# Leading-edge pressure on a viscoelastic pad: limits and scaling

## 1. Model

Premises:

- The pad is a bed of independent columns without inertia. They carry the whole load, and friction does not affect their compression.
- Displacement $u$ and pressure $p$ are positive in compression. Stiffness means pressure per unit displacement.
- Each column is a standard linear solid: a spring $k_\infty$ in parallel with a Maxwell arm made of a spring $\Delta k=k_0-k_\infty>0$ and a dashpot $\tau\Delta k$. Here $k_0$ is the instantaneous stiffness, $k_\infty$ the relaxed stiffness and $\tau$ the stress relaxation time.
- The wafer is a rigid flat disc of diameter $D=2R$, held level at depth $d$ below the undisturbed pad surface. The pad passes under it along straight lines at constant speed $V$.
- A column is compressed in a step at the rim and arrives fully recovered. Sections 7 and 8 lift these two premises in turn.

With $q$ the dashpot displacement,

$$p=k_\infty u+\Delta k\,(u-q),\qquad \tau\,\dot q=u-q. \tag{1}$$

Under the wafer $u=d$, and $q=0$ at first contact, so $q=d(1-e^{-t/\tau})$. After a time $t$ the column has travelled $s=Vt$ from its point of entry. Hence

$$p(s)=d\left[k_\infty+(k_0-k_\infty)\,e^{-s/\ell}\right],\qquad \ell=V\tau. \tag{2}$$

The pressure falls from $k_0d$ at the leading edge towards the plateau $k_\infty d$. It stays positive, so contact holds over the whole disc.

## 2. Dimensional analysis

The eight quantities $p,d,k_0,k_\infty,V,\tau,s,D$ involve three dimensions: pressure, length and time. Buckingham's theorem gives five groups:

$$\frac{p}{k_\infty d},\qquad \frac{s}{\ell},\qquad \beta=\frac{\Delta k}{k_\infty},\qquad x=\frac{D}{\ell},\qquad \frac{d}{\ell}.$$

Equation (1) is linear, so $p\propto d$ and the last group drops out. Speed and relaxation time enter through their product. Normalised wafer averages depend on two parameters:

- the stiffness contrast $\beta$;
- the ratio $x$ of the transit time $D/V$ to $\tau$, which is the inverse Deborah number.

Call $x\gg1$ the **slow** regime and $x\ll1$ the **fast** regime.

## 3. The local profile

For $s\ll\ell$, expanding (2) gives

$$p=k_0d-\Delta k\,d\left[\frac{s}{\ell}-\frac{s^2}{2\ell^2}+\dots\right].$$

The initial tangent meets the plateau at $s=\ell$, the crossover between unrelaxed and relaxed pad. The excess over the plateau, as a fraction of the plateau, is $\beta e^{-s/\ell}$. It drops to a chosen value $\delta<\beta$ at

$$s_\delta=\ell\,\ln(\beta/\delta).$$

The width of the edge zone is linear in speed and logarithmic in contrast.

## 4. Load and peak pressure

The chord at lateral offset $y$ has half-length $h=\sqrt{R^2-y^2}$. Put $\xi=s/D$. Chords longer than $s$ fill the band $|y|<R\sqrt{1-\xi^2}$, so the area between $s$ and $s+ds$ is $D^2\sqrt{1-\xi^2}\,d\xi$. Averaging (2) over the disc gives the mean pressure

$$P=k_\infty d\,(1+\beta G),\qquad G(x)=\frac4\pi\int_0^1\sqrt{1-\xi^2}\;e^{-x\xi}\,d\xi. \tag{3}$$

$G$ falls monotonically from 1 to 0 as $x$ grows.

**Fast.** Expand the exponential. The normalised weight has moments $\langle\xi\rangle=4/(3\pi)$ and $\langle\xi^2\rangle=1/4$, so

$$G=1-\frac{4x}{3\pi}+\frac{x^2}{8}+O(x^3).$$

**Slow.** Expand the square root as $1-\xi^2/2+\dots$ and integrate term by term (Watson's lemma):

$$G=\frac{4}{\pi x}\left[1-\frac1{x^2}+O(x^{-4})\right].$$

To leading order the excess force is then $\Delta k\,d\,\ell D$, that of an unrelaxed strip of width $\ell$ and length $D$. The leading terms of the two regimes meet at $x=4/\pi$.

**Prescribed load.** When $P$ is fixed, (3) sets $d$, and the peak factor is

$$\Pi=\frac{p(0)}{P}=\frac{1+\beta}{1+\beta G}. \tag{4}$$

Expanding (4):

| Regime | $\Pi$ with leading correction |
|---|---|
| $\beta\ll1$ | $1+\beta(1-G)$ |
| $\beta G\gg1$ | $\dfrac1G\left[1-\dfrac{1-G}{\beta G}\right]$ |
| $x\ll1$ | $1+\dfrac{\beta}{1+\beta}\,\dfrac{4x}{3\pi}$ |
| $x\gg\max(1,\beta)$ | $(1+\beta)\left[1-\dfrac{4\beta}{\pi x}\right]$ |

Since $0<G<1$, the peak factor lies below both the material bound $1+\beta$ and the geometric bound $1/G$. By (3), the Maxwell arms carry half the load at $\beta G=1$. This point exists for $\beta>1$ and lies at $x\simeq4\beta/\pi$ for large $\beta$.

Raising $V$ raises $G$. At fixed load a faster pad therefore lifts the wafer, widens the edge zone and lowers the peak.

## 5. Centre of pressure

A point at $(s,y)$ lies $h-s$ upstream of the wafer centre. Integrating this arm across the band of Section 4 gives

$$\int(h-s)\,dy=R^2\left[\arccos\xi-3\xi\sqrt{1-\xi^2}\right].$$

The uniform plateau has no moment about the centre. The centre of pressure thus lies upstream by

$$X_c=\frac{R\,\beta H}{1+\beta G},\qquad H(x)=\frac2\pi\int_0^1\left[\arccos\xi-3\xi\sqrt{1-\xi^2}\right]e^{-x\xi}\,d\xi. \tag{5}$$

To keep the wafer level, the carrier must balance the pressure moment $M=\pi R^2PX_c$.

The bracket in (5) has integral zero, first moment $-\pi/16$ and second moment $-8/45$. Near $\xi=0$ it equals $\pi/2-4\xi+O(\xi^3)$. Therefore

$$H\simeq\frac x8-\frac{8x^2}{45\pi}\quad(x\ll1),\qquad H\simeq\frac1x-\frac{8}{\pi x^2}\quad(x\gg1).$$

In the fast regime $X_c\simeq R\beta x/[8(1+\beta)]$, which falls as $1/V$. For $x\gg\max(1,\beta)$,

$$X_c\simeq\frac{\beta\ell}{2}\left[1-\frac{8+4\beta}{\pi x}\right], \tag{6}$$

whose leading term grows as $V$ and is independent of wafer size.

The moment vanishes in both limits. The leading terms of $H$ cross at $x=\sqrt8$. Numerically, $H$ has its maximum of 0.117 at $x$ = 3.06; this is where the moment at fixed depth peaks.

## 6. Removal profile

Further premises:

- The local removal rate obeys Preston's law, $K_PpV$, with constant $K_P$.
- The wafer spins uniformly about its centre. Take the limit of vanishing ratio of rim speed to $V$, so that the sliding speed is $V$ everywhere.
- Removal does not alter the wafer's flatness.

A point at radius $r$ and angle $\varphi$ from the downstream direction has

$$s=r\cos\varphi+\sqrt{R^2-r^2\sin^2\varphi}.$$

The rate averaged over one turn is

$$W(r)=K_PPV\,\frac{1+\beta A(r)}{1+\beta G},\qquad A(r)=\frac1\pi\int_0^\pi e^{-s/\ell}\,d\varphi. \tag{7}$$

The area mean of $A$ is $G$. Relaxation thus redistributes removal and leaves the mean rate at $K_PPV$.

**Centre and rim.** At the centre $s=R$, so $A(0)=e^{-x/2}$. On the rim $s=0$ over the upstream half and $s=D\cos\varphi$ over the downstream half:

$$A(R)=\frac12+\frac1\pi\int_0^{\pi/2}e^{-x\cos\varphi}\,d\varphi.$$

For small $x$ this is $1-x/\pi+\dots$. For large $x$ the neighbourhood of $\varphi=\pi/2$ gives $1/2+1/(\pi x)+\dots$. At fixed $\beta$ the rim-to-centre ratio $Q=W(R)/W(0)$ becomes

$$Q\simeq1+\frac{\beta}{1+\beta}\left(\frac12-\frac1\pi\right)x\quad(x\to0),\qquad Q\simeq1+\frac\beta2+\frac{\beta}{\pi x}\quad(x\to\infty).$$

In the slow limit $Q\to(k_0+k_\infty)/(2k_\infty)$: a rim point spends half of each turn at the peak pressure and half on the plateau.

**Edge band.** Put $z=R-r$ and let $x\to\infty$ at fixed $\zeta=z/\ell$. The downstream half drops out. On the upstream half $s\to z/|\cos\varphi|$, and the substitution $\cosh v=1/|\cos\varphi|$ gives

$$A\to B(\zeta)=\frac1\pi\int_0^\infty\frac{e^{-\zeta\cosh v}}{\cosh v}\,dv. \tag{8}$$

Then $B(0)=1/2$ and $B'=-K_0(\zeta)/\pi$, with $K_0$ the modified Bessel function. Integrate its small-argument form $K_0\simeq\ln(2/\zeta)-\gamma$, where $\gamma$ is Euler's constant:

$$B\simeq\frac12-\frac\zeta\pi\left[\ln\frac2\zeta+1-\gamma\right]\quad(\zeta\ll1).$$

Laplace's method about $v=0$ gives the other end:

$$B\simeq\frac{e^{-\zeta}}{\sqrt{2\pi\zeta}}\left[1-\frac{5}{8\zeta}\right]\quad(\zeta\gg1).$$

The slope of $B$ diverges logarithmically at the rim, and $B$ falls to half its rim value at $\zeta$ = 0.365. In the slow limit $\beta$ sets the relative height of the band and $V\tau$ sets its width.

## 7. Finite entry length

Replace the step by a linear ramp, $u=ds/a$ for $0<s<a$, on a chord longer than $a$. This adds the group $\alpha=a/\ell$. By (1), the compression $w=u-q$ of the Maxwell spring obeys

$$\frac{dw}{ds}=\frac da-\frac w\ell,\qquad w(0)=0,$$

so $w=(d\ell/a)(1-e^{-s/\ell})$ on the ramp. Both $u$ and $w$ rise there, and the pressure peaks at $s=a$. Beyond that point

$$p=d\left[k_\infty+\Delta k\,f\,e^{-(s-a)/\ell}\right],\qquad f=\frac{1-e^{-\alpha}}{\alpha}. \tag{9}$$

- For $\alpha\ll1$, $f=1-\alpha/2+\dots$, and (2) is recovered.
- For $\alpha\gg1$, $f\simeq1/\alpha$ with relative correction $-e^{-\alpha}$. The peak excess is $\tau\Delta k\,Vd/a$, the dashpot stress at the compression rate $Vd/a$.

The crossover is $V=a/\tau$. The limits $a\to0$ and $V\to0$ do not commute: taking $a\to0$ first leaves a peak $k_0d$, while taking $V\to0$ first leaves $k_\infty d$. The slow regime of Sections 4 to 6 therefore requires $a\ll\ell\ll D$.

## 8. Incomplete recovery

Restore step entry. Let a column alternate between a chord of length $L$ and a free path of length $L_f$, both at speed $V$, with sudden release at the trailing edge.

On the free path $p=0$. Equation (1) then gives $u=q\,\Delta k/k_0$, and $q$ decays with the creep time

$$\tau_c=\tau\,k_0/k_\infty=(1+\beta)\,\tau.$$

Recovery is slower than stress relaxation by the factor $1+\beta$. Define $b=L_f/(V\tau_c)$ and $c=L/\ell$, and write $d-q=md$ at entry. At exit $q=d(1-me^{-c})$. Periodicity requires $1-m=e^{-b}(1-me^{-c})$, so

$$p=d\left[k_\infty+\Delta k\,m\,e^{-s/\ell}\right],\qquad m=\frac{1-e^{-b}}{1-e^{-b-c}}. \tag{10}$$

| Regime | $m$ with leading correction |
|---|---|
| $b\gg1$ | $1-e^{-b}(1-e^{-c})$ |
| $b\ll1$, $c\to\infty$ | $b\,(1-b/2)$ |
| $b\ll1$, $c\ll1$ | $\dfrac{b}{b+c}\left(1+\dfrac c2\right)$ |

The decay length is unchanged, and the amplitude is reduced. The crossover is $b=1$, or $V=L_f/\tau_c$.

As $V\to\infty$ at fixed geometry, $m\to L_f/[L_f+(1+\beta)L]<1$, so the pressure stays below $k_0d$. The fast regime of Sections 4 to 6 therefore requires $D\ll\ell\ll L_f/(1+\beta)$.

## 9. Numbers

Take an oxide wafer with $D$ = 300 mm at $V$ = 1 m/s. The polyurethane pad is represented by a model pad. The following parameters are assumed, and all results below are the model's:

- relaxation time $\tau$ = 10 ms;
- stiffnesses $k_\infty$ = 1 MPa/mm and $k_0$ = 3 MPa/mm;
- mean pressure $P$ = 20 kPa;
- Preston coefficient $K_P$ = 1.0 × 10⁻¹³ Pa$^{-1}$;
- ramp length $a$ = 1 mm and free path $L_f$ = 2 m, for Sections 7 and 8.

Then $\ell$ = 10 mm, $x$ = 30 and $\beta$ = 2.0. With step entry and full recovery:

| Quantity | Value |
|---|---|
| $G$ from (3) | 0.04239 |
| Leading term $4/(\pi x)$ | 0.04244 |
| Depth $d$ | 18.4 µm |
| Leading-edge pressure $k_0d$ | 55.3 kPa |
| Plateau $k_\infty d$ | 18.4 kPa |
| $s_\delta$ for $\delta$ = 0.05 | 36.9 mm |
| $X_c$ from (5) | 8.44 mm |
| $X_c$ from (6) | 8.30 mm |
| Moment $M$ | 11.9 N m |

The mean removal rate is 2 nm/s. The radial profile follows from (7), with the limit (8) alongside:

| $z$ (mm) | $A$ | $B$ | $W$ (nm/s) |
|---|---|---|---|
| 0 | 0.511 | 1/2 | 3.73 |
| 2 | 0.336 | 0.326 | 3.08 |
| 10 | 0.111 | 0.104 | 2.25 |
| 30 | 0.0113 | 0.00982 | 1.89 |
| 150 (centre) | 3.06 × 10⁻⁷ | – | 1.84 |

The half-width of the limiting band is 3.65 mm.

Varying $x$ at the same $\beta$ and load, still with step entry and full recovery:

| $x$ | $G$ | $\Pi$ | $X_c/R$ | $Q$ |
|---|---|---|---|---|
| 300 | 0.00424 | 2.97 | 0.00655 | 2.00 |
| 30 | 0.0424 | 2.77 | 0.0563 | 2.02 |
| 3 | 0.371 | 1.72 | 0.134 | 1.54 |
| 0.3 | 0.883 | 1.08 | 0.0237 | 1.04 |

The crossover speeds, each under the premises of its own section:

| Crossover | Condition | $V$ (m/s) |
|---|---|---|
| Ramp to step entry | $\alpha=1$ | 0.100 |
| Largest moment at fixed depth | maximum of $H$ | 9.81 |
| Half the load on the Maxwell arms | $\beta G=1$ | 15.6 |
| Slow to fast | $x=4/\pi$ | 23.6 |
| Loss of recovery | $b=1$ | 66.7 |

The working speed lies above the first crossover and below the other four. The ramp has $\alpha$ = 0.100 and multiplies the peak excess at fixed depth by $f$ = 0.952. The free path gives $b$ = 66.7, so the recovery deficit on the central chord is $1-m$ ≈ 1.1 × 10⁻²⁹. The model thus sits in the slow regime, with a leading-edge pressure of 2.77 times the mean and a rim that polishes 2.02 times as fast as the centre for step entry.

A rise from 1 in the fast regime to a plateau in the slow regime marks both the peak factor $\Pi$ and the rim-to-centre ratio $Q$, plotted against $x$ for $\beta$ = 2.0 with step entry and full recovery. $\Pi$ approaches the material bound $1+\beta$ = 3.0 from below, whereas $Q$ slightly overshoots its limit $1+\beta/2$ = 2.0 and returns to it from above. At the working point, $x$ = 30, $Q$ is already close to its limit while $\Pi$ is still rising.

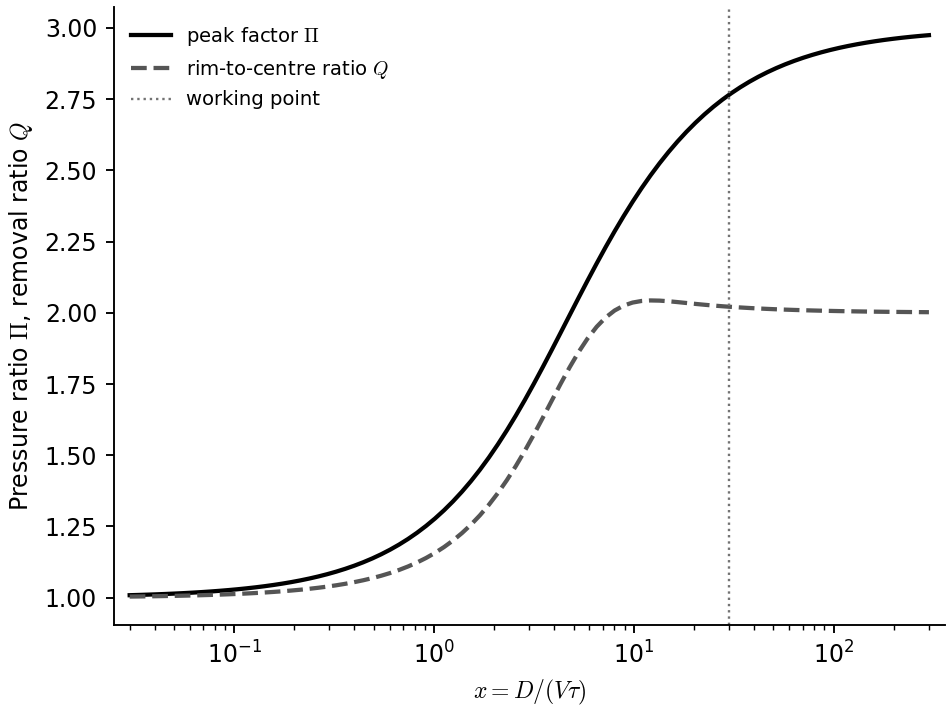

